# Double-scattering asymmetry and statistical error of a Mott polarimeter

## Premises and conventions

**(a)** Electrons scatter elastically from a static, spherically symmetric potential for which a scattering amplitude exists. The Dirac equation with this potential is invariant under rotations and under inversion.

**(b)** The spin is described in the electron's rest frame, reached by a boost without rotation. Its two-component spinor $\chi$ transforms under rotations as a Pauli spinor and is unchanged by inversion. A beam of polarisation $\mathbf P$ has the density matrix

$$\rho=\tfrac12(1+\boldsymbol\sigma\cdot\mathbf P),\qquad \mathbf P=\operatorname{tr}(\rho\,\boldsymbol\sigma).$$

The Pauli matrices are traceless and obey

$$(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\,\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b).\tag{1}$$

**(c)** The unit vectors $\mathbf k$ and $\mathbf k'$ give the directions before and after scattering and enclose the angle $\theta$, with $0<\theta<\pi$. The normal to the scattering plane is

$$\mathbf n=\frac{\mathbf k\times\mathbf k'}{|\mathbf k\times\mathbf k'|}.$$

**(d)** The amplitude is a $2\times2$ matrix $M$ that turns the incident spinor $\chi$ into the outgoing spinor $M\chi$. The cross section and the outgoing spin state are therefore

$$\frac{d\sigma}{d\Omega}=\operatorname{tr}(M\rho M^\dagger),\qquad \rho'=\frac{M\rho M^\dagger}{\operatorname{tr}(M\rho M^\dagger)}.\tag{2}$$

## Step 1. Form of the amplitude

Any $2\times2$ matrix can be written $M=f+i\,\boldsymbol\sigma\cdot\mathbf g$, with a complex number $f$ and a complex vector $\mathbf g$.

Reflection in the scattering plane leaves $\mathbf k$ and $\mathbf k'$ unchanged. It is an inversion followed by a rotation through $\pi$ about $\mathbf n$, so it acts on the spinor as $-i\,\boldsymbol\sigma\cdot\mathbf n$. Invariance requires $(\boldsymbol\sigma\cdot\mathbf n)M(\boldsymbol\sigma\cdot\mathbf n)=M$. Applying (1) twice gives

$$(\boldsymbol\sigma\cdot\mathbf n)(\boldsymbol\sigma\cdot\mathbf g)(\boldsymbol\sigma\cdot\mathbf n)=\boldsymbol\sigma\cdot\left[2(\mathbf n\cdot\mathbf g)\,\mathbf n-\mathbf g\right].$$

Hence $\mathbf g=(\mathbf n\cdot\mathbf g)\,\mathbf n$, and with $g=\mathbf n\cdot\mathbf g$,

$$M=f+ig\,\boldsymbol\sigma\cdot\mathbf n.\tag{3}$$

Any two pairs of directions with the same $\theta$ are related by a rotation. At a given energy, rotational invariance therefore makes $f$ and $g$ functions of $\theta$ alone.

## Step 2. Cross section of a polarised beam

Since $(\boldsymbol\sigma\cdot\mathbf n)^2=1$,

$$M^\dagger M=|f|^2+|g|^2+i(f^*g-fg^*)\,\boldsymbol\sigma\cdot\mathbf n.$$

Define the unpolarised cross section $w$ and the Sherman function $S$, for $w>0$, by

$$w(\theta)=|f|^2+|g|^2,\qquad S(\theta)=\frac{i(f^*g-fg^*)}{w}=\frac{2\operatorname{Im}(fg^*)}{|f|^2+|g|^2}.$$

The matrices $M$ and $M^\dagger$ commute, because both are functions of $\boldsymbol\sigma\cdot\mathbf n$. Thus

$$M^\dagger M=MM^\dagger=w\,(1+S\,\boldsymbol\sigma\cdot\mathbf n).\tag{4}$$

The eigenvalues $w(1\pm S)=|f\pm ig|^2$ are non-negative, so $|S|\le1$.

Insert (4) into (2), using the cyclic property of the trace and $\operatorname{tr}[(\boldsymbol\sigma\cdot\mathbf P)(\boldsymbol\sigma\cdot\mathbf n)]=2\,\mathbf P\cdot\mathbf n$:

$$\frac{d\sigma}{d\Omega}=\operatorname{tr}(\rho M^\dagger M)=w\,(1+S\,\mathbf P\cdot\mathbf n).\tag{5}$$

## Step 3. Polarisation produced by scattering

An unpolarised beam has $\rho=\tfrac12$. Equations (2) and (4) give

$$\rho'=\frac{MM^\dagger}{\operatorname{tr}(MM^\dagger)}=\tfrac12(1+S\,\boldsymbol\sigma\cdot\mathbf n),\qquad\text{so}\qquad \mathbf P'=S\,\mathbf n.\tag{6}$$

The same function $S$ thus fixes both the polarisation created in (6) and the response to polarisation in (5).

## Step 4. Double scattering

Let an unpolarised beam scatter once in each of two targets, along the directions $\mathbf k_0\to\mathbf k_1\to\mathbf k_2$. The second target lies in the far zone of the first, and no field acts between them, so the spin state (6) arrives unchanged. Choose axes such that

$$\mathbf k_0=(-\sin\theta_1,\,0,\,\cos\theta_1),\qquad \mathbf k_1=(0,\,0,\,1),$$

$$\mathbf k_2=(\sin\theta_2\cos\varphi,\ \sin\theta_2\sin\varphi,\ \cos\theta_2).$$

The normalised cross products are

$$\mathbf n_1=(0,\,1,\,0),\qquad \mathbf n_2=(-\sin\varphi,\ \cos\varphi,\ 0),$$

so that $\mathbf n_1\cdot\mathbf n_2=\cos\varphi$. At $\varphi=0$ the two deflections lie in one plane and have the same sense.

Let the indices 1 and 2 label the values of $w$ and $S$ for the two scatterings. The first delivers a flux proportional to $w_1$ with polarisation $S_1\mathbf n_1$. By (5), the second has the cross section $w_2(1+S_1S_2\,\mathbf n_1\cdot\mathbf n_2)$. A detector of fixed small solid angle therefore receives the intensity

$$\boxed{I(\varphi)\propto w_1w_2\,(1+S_1S_2\cos\varphi).}\tag{7}$$

The double-scattering asymmetry is

$$\frac{I(0)-I(\pi)}{I(0)+I(\pi)}=S_1S_2.\tag{8}$$

For identical targets and equal angles it equals $S^2$. This determines $|S|$ without a beam of known polarisation, and leaves the sign of $S$ open.

## Step 5. Left–right asymmetry

Let a beam travel along $z$. The left detector L is centred on $\varphi=0$ and the right detector R on $\varphi=\pi$, where the normals are $+\hat{\mathbf y}$ and $-\hat{\mathbf y}$. Write $P=P_y$ for the component to be measured. For point detectors at equal $\theta$, equation (5) gives rates proportional to $1\pm SP$, whose difference divided by their sum is $SP$.

For a complete instrument, including target, retarding field and finite apertures, assume two symmetries:

- The reflection $y\to-y$ leaves the instrument and each detector unchanged.
- A rotation through $\pi$ about $z$ leaves the instrument unchanged and exchanges the detectors.

The probability that an incident electron is counted in L is linear in $\rho$. It can be written $p_L=\operatorname{tr}(\rho E_L)$ with a Hermitian matrix $E_L$, and likewise for R.

The reflection requires $\sigma_yE_L\sigma_y=E_L$, which removes the terms in $\sigma_x$ and $\sigma_z$, as in Step 1. The rotation gives $E_R=\sigma_zE_L\sigma_z$, which reverses the term in $\sigma_y$. Two real constants remain, the efficiency $\varepsilon$ and the effective Sherman function $S_{\rm eff}$:

$$E_{L,R}=\frac\varepsilon2\,(1\pm S_{\rm eff}\,\sigma_y),\qquad p_{L,R}=\frac\varepsilon2\,(1\pm S_{\rm eff}P).\tag{9}$$

The total counting probability $p_L+p_R=\varepsilon$ is independent of $P$, and the asymmetry is

$$\boxed{A=\frac{p_L-p_R}{p_L+p_R}=S_{\rm eff}\,P.}\tag{10}$$

This argument uses linearity and the two symmetries, so it also covers multiple and inelastic scattering in the target.

For single elastic scattering, $S_{\rm eff}$ follows from (5). Take windows of uniform sensitivity with $\theta_a<\theta<\theta_b$ and azimuthal half-width $\Delta$. Over the left and right windows, $\mathbf P\cdot\mathbf n=-P_x\sin\varphi+P_y\cos\varphi$ integrates to $\pm2P\sin\Delta$, while the constant term integrates to $2\Delta$. Therefore

$$S_{\rm eff}=\frac{\sin\Delta}{\Delta}\;\frac{\int_{\theta_a}^{\theta_b}wS\sin\theta\,d\theta}{\int_{\theta_a}^{\theta_b}w\sin\theta\,d\theta},$$

which tends to $S(\theta)$ as the windows shrink to points.

## Step 6. Statistical error

Assume that $N_0$ electrons arrive and are detected independently, that each is counted at most once, and that there are no background counts. Take $S_{\rm eff}$ as known and non-zero, and $|A|<1$.

Each electron is counted in L, counted in R, or lost. The counts $N_L$ and $N_R$, with sum $N$, therefore follow a multinomial distribution. With $q=p_L/\varepsilon=(1+A)/2$ it factorises:

$$\frac{N_0!\;p_L^{N_L}\,p_R^{N_R}\,(1-\varepsilon)^{N_0-N}}{N_L!\,N_R!\,(N_0-N)!}=\left[\binom{N_0}{N}\varepsilon^N(1-\varepsilon)^{N_0-N}\right]\left[\binom{N}{N_L}q^{N_L}(1-q)^{N_R}\right].\tag{11}$$

The first factor is the distribution of $N$ and does not contain $P$. The second shows that, for a given $N\ge1$, the counted electrons are $N$ independent trials with probability $q$ of going left.

Assign $x_j=+1$ to a left count and $x_j=-1$ to a right count. Then

$$\langle x_j\rangle=2q-1=A,\qquad \langle x_j^2\rangle=1,\qquad \operatorname{Var}x_j=1-A^2.$$

The measured asymmetry is the mean of these variables, and the variances of independent variables add:

$$\hat A=\frac{N_L-N_R}{N}=\frac1N\sum_{j=1}^{N}x_j,\qquad \langle\hat A\rangle=A,\qquad \operatorname{Var}\hat A=\frac{1-A^2}{N}.$$

By (10), $\hat P=\hat A/S_{\rm eff}$ is an unbiased estimate of $P$. Its standard deviation at given $N$ is

$$\boxed{\delta P=\sqrt{\frac{1-S_{\rm eff}^2P^2}{N\,S_{\rm eff}^2}}.}\tag{12}$$

Up to a term independent of $P$, the log-likelihood from (11) is $\ell=N_L\ln(1+S_{\rm eff}P)+N_R\ln(1-S_{\rm eff}P)$. With $\langle N_{L,R}\rangle=N(1\pm A)/2$, the Fisher information is

$$-\left\langle\frac{\partial^2\ell}{\partial P^2}\right\rangle=\frac{NS_{\rm eff}^2}{2}\left(\frac1{1+A}+\frac1{1-A}\right)=\frac{NS_{\rm eff}^2}{1-A^2}=\frac1{(\delta P)^2}.$$

By the Cramér–Rao inequality, no unbiased estimate from these $N$ counts has a smaller variance than $\hat P$.

## Step 7. Figure of merit

By the first factor of (11), $N$ has mean $\varepsilon N_0$ and relative standard deviation $\sqrt{(1-\varepsilon)/(\varepsilon N_0)}$. For $\varepsilon N_0\gg1$ we may therefore replace $N$ by $\varepsilon N_0$ in (12).

The efficiency is also the ratio $I/I_0$, where $I$ is the mean current counted in both detectors together and $I_0$ is the incident current. Define the figure of merit

$$F=S_{\rm eff}^2\,\varepsilon=S_{\rm eff}^2\,\frac{I}{I_0}.$$

Then $NS_{\rm eff}^2$ becomes $N_0F$, and

$$\boxed{\delta P=\sqrt{\frac{1-A^2}{N_0F}}\approx\frac1{\sqrt{N_0F}}\qquad(A^2\ll1).}\tag{13}$$

The full expression lies below the approximate one by the fraction

$$1-\sqrt{1-A^2}=\frac{A^2}{1+\sqrt{1-A^2}}\le A^2.$$

For $A^2\ll1$, a change of the retarding potential thus lowers the error at fixed $N_0$ if it raises $S_{\rm eff}^2\varepsilon$. Doubling $|S_{\rm eff}|$ compensates a fourfold loss of efficiency.

With $N_0=I_0t/e$, where $e$ is the elementary charge and currents are magnitudes, the time needed to reach an error $\delta P_*$ is

$$t_*=\frac{e\,(1-A^2)}{I_0F\,(\delta P_*)^2}.\tag{14}$$

## Step 8. Numerical illustration

Consider a model retarding-field mini-Mott polarimeter with a gold target at 25 keV and the symmetries of Step 5. Assume the effective Sherman function $S_{\rm eff}$ = −0.2 and the efficiency $\varepsilon$ = 0.0025.

The beam is prepared by scattering unpolarised electrons once, as in Step 4, with an assumed $S_1$ = −0.3. By (6) it has $P=S_1$ along $y$. It enters the polarimeter with a current $I_0$ = 1 pA for a time $t$ = 10 s. The results below belong to the model with these three assumed parameters.

| Quantity | Formula | Value |
|---|---|---|
| Figure of merit | $F=S_{\rm eff}^2\varepsilon$ | 1.0 × 10⁻⁴ |
| Asymmetry | $A=S_1S_{\rm eff}$ | 0.060 |
| Incident electrons | $N_0=I_0t/e$ | 6.24 × 10⁷ |
| Mean total count | $N=\varepsilon N_0$ | 1.56 × 10⁵ |
| Mean left count | $N(1+A)/2$ | 8.27 × 10⁴ |
| Mean right count | $N(1-A)/2$ | 7.33 × 10⁴ |
| Error of the polarisation | $\delta P$ from (12) | 0.01263 |
| Approximate error | $1/\sqrt{N_0F}$ | 0.01266 |

Both Sherman functions are negative, so the asymmetry is positive and the left detector has the larger mean count. The relative standard deviation of $N$ is 0.25 %, and the error from (12) lies 0.18 % below $1/\sqrt{N_0F}$.

The run thus measures the polarisation $P$ = −0.3 with a standard deviation of 0.013. By (14), reducing this to $\delta P_*$ = 0.01 requires 9.96 × 10⁷ incident electrons, or a counting time of 16.0 s.

The error falls as $t^{-1/2}$, and each doubling of $|S_{\rm eff}|$ cuts the time needed to reach a given error to about a quarter. The curves show $\delta P$ from (12), with $N=\varepsilon I_0t/e$, against the counting time for $S_{\rm eff}$ = −0.1, −0.2 and −0.4, at fixed $\varepsilon$ = 0.0025, $I_0$ = 1 pA and $P$ = −0.3. The middle curve belongs to the model polarimeter and crosses the target $\delta P_*$ at $t_*$ = 16.0 s.

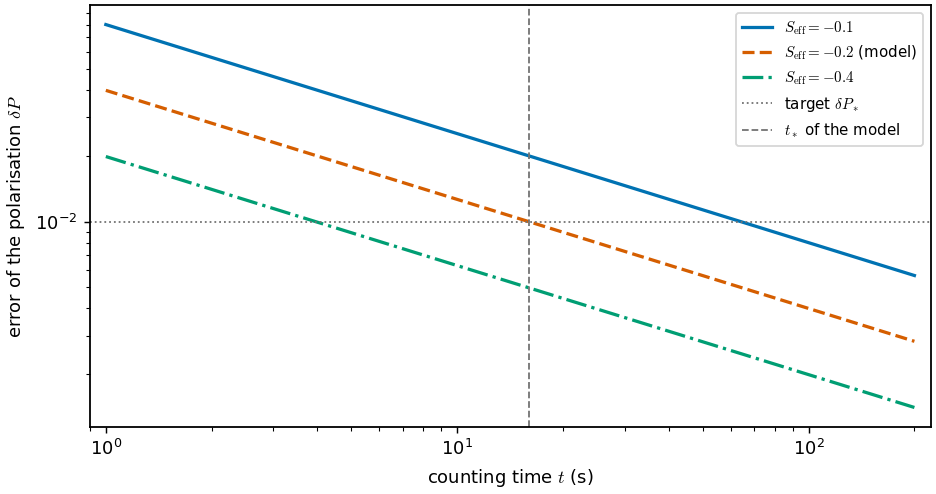

